Dear Marta,

Your graphene strip has length $L=$ 200 nm, and three of its parameters can be inferred from its Fabry-Perot oscillations and smooth conductance: the gate efficiency $\alpha$, the neutrality voltage $V_0$ and the width $W$.

**Readings, made up for this exercise**

After subtraction of the smooth trend, three conductance maxima lie at

- $V_a=$ 7.60 V
- $V_b=$ 18.65 V
- $V_c=$ 35.35 V

Neighbouring readings are $p=5$ periods apart. Each has an independent standard error $\sigma=$ 0.05 V. The smooth conductance at $V_b$, in units of $e^2/h$, is $g=$ 387 ± 5, with an independent error.

**Model**

I take a ballistic strip at zero temperature and small bias, with $W\gg L$, abrupt edges to very heavily doped leads, and fourfold spin-valley degeneracy. The electron density is $n=k_F^2/\pi=\alpha(V_g-V_0)$. A wave at angle $\theta$ to the strip's axis has $k=k_F\cos\theta$ and

$$T=\frac{1}{\cos^2 kL+\sin^2 kL/\cos^2\theta}
=\cos\theta\Big[1+2\sum_{m\ge1}\tan^{2m}\tfrac{\theta}{2}\,\cos(2mkL)\Big].$$

The phase average is $\cos\theta$. Let $x=k_FL\gg1$ and let $G_S=(4e^2/h)\,k_FW/\pi$ be the Sharvin conductance. Summing over transverse wavenumbers $k_F\sin\theta$ gives the mean $\int_0^{\pi/2}\cos^2\theta\,d\theta=\pi/4$. The first harmonic is stationary at $\theta=0$, where its weight is $\theta^2/2$, so

$$\frac{G}{G_S}=\frac{\pi}{4}+\frac{\sqrt\pi}{8}\,x^{-3/2}\cos\!\Big(2x-\frac{3\pi}{4}\Big)+O(x^{-5/2}).$$

Evanescent waves, with decay constant $\kappa$, have $T<[\kappa/(k_F\sinh\kappa L)]^2$ and add less than $3\zeta(3)/(2x^4)$.

**Inversion**

To leading order, successive maxima advance $x$ by $\pi$. Since $V_g-V_0=x^2/(\pi\alpha L^2)$, with $x$ taken at $V_b$, the combinations $D=V_a-2V_b+V_c$ and $S=V_c-V_a$ are

$$D=\frac{2\pi p^2}{\alpha L^2},\qquad S=\frac{4px}{\alpha L^2}.$$

Hence

$$\alpha=\frac{2\pi p^2}{L^2D},\quad x=\frac{\pi pS}{2D},\quad V_0=V_b-\frac{S^2}{8D},\quad W=\frac{gL}{x}.$$

The last formula uses the smooth conductance $(\pi/4)G_S=(e^2/h)\,k_FW$. The local gate period at $V_b$ is $\pi\,dV_g/dx=S/(2p)=$ 2.77 V.

How do three maxima fix a neutrality voltage that lies below all of them? The plot shows the gate voltage against the number of periods counted from $V_b$, with $L=$ 200 nm and the values of $\alpha$, $x$ and $V_0$ that follow from the readings. The parabola through the three readings flattens towards $V_0=$ 1.61 V, which it reaches only 7.3 periods below $V_a$, so $V_0$ is an extrapolation.

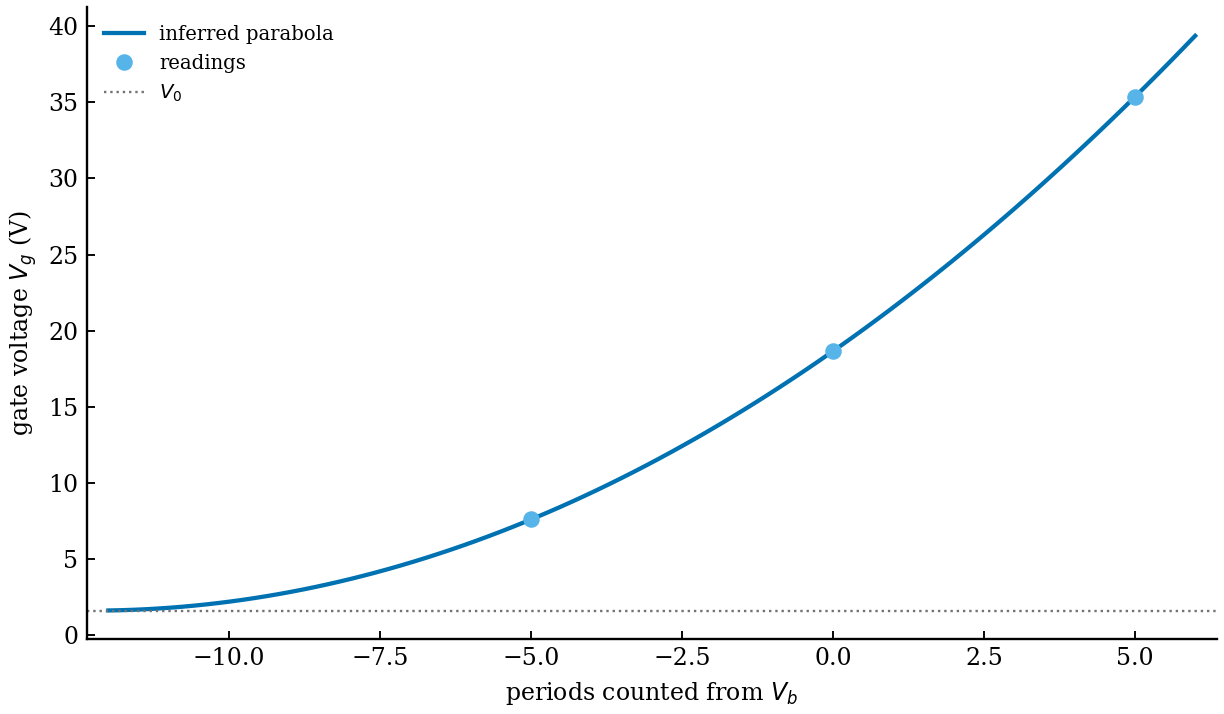

**Errors**

The variances of $D$ and $S$ are $6\sigma^2$ and $2\sigma^2$, and their covariance is zero. $V_b$ and $D$ have covariance $-2\sigma^2$. With $r=S/D$ and $L$ taken as known, first-order propagation gives

$$\frac{\sigma_\alpha}{\alpha}=\frac{\sqrt6\,\sigma}{D},\qquad
\sigma_{V_0}^2=\sigma^2\Big(1-\frac{3r^2}{8}+\frac{3r^4}{32}\Big),$$

$$\Big(\frac{\sigma_W}{W}\Big)^2=\Big(\frac{\sigma_g}{g}\Big)^2+\frac{6\sigma^2}{D^2}+\frac{2\sigma^2}{S^2}.$$

**Inferred values**

| Parameter | Value | Standard error |
|---|---|---|
| $\alpha$ (cm⁻² V⁻¹) | 6.95 × 10¹⁰ | 1.5 × 10⁹ |
| $V_0$ (V) | 1.61 | 0.34 |
| $W$ (nm) | 2010 | 51 |

At $V_b$, $k_FL=$ 38.6. Had you equated the smooth conductance to $G_S$, you would have found a width of 1580 nm, too small by the factor $\pi/4$. That discrepancy exceeds five standard errors of $W$.

The largest term in $\sigma_W$ comes from $D$. Because $D\propto p^2$, doubling the number of periods between readings, at the same $\sigma$, cuts the relative error of $\alpha$ fourfold.

Yours,
Jonas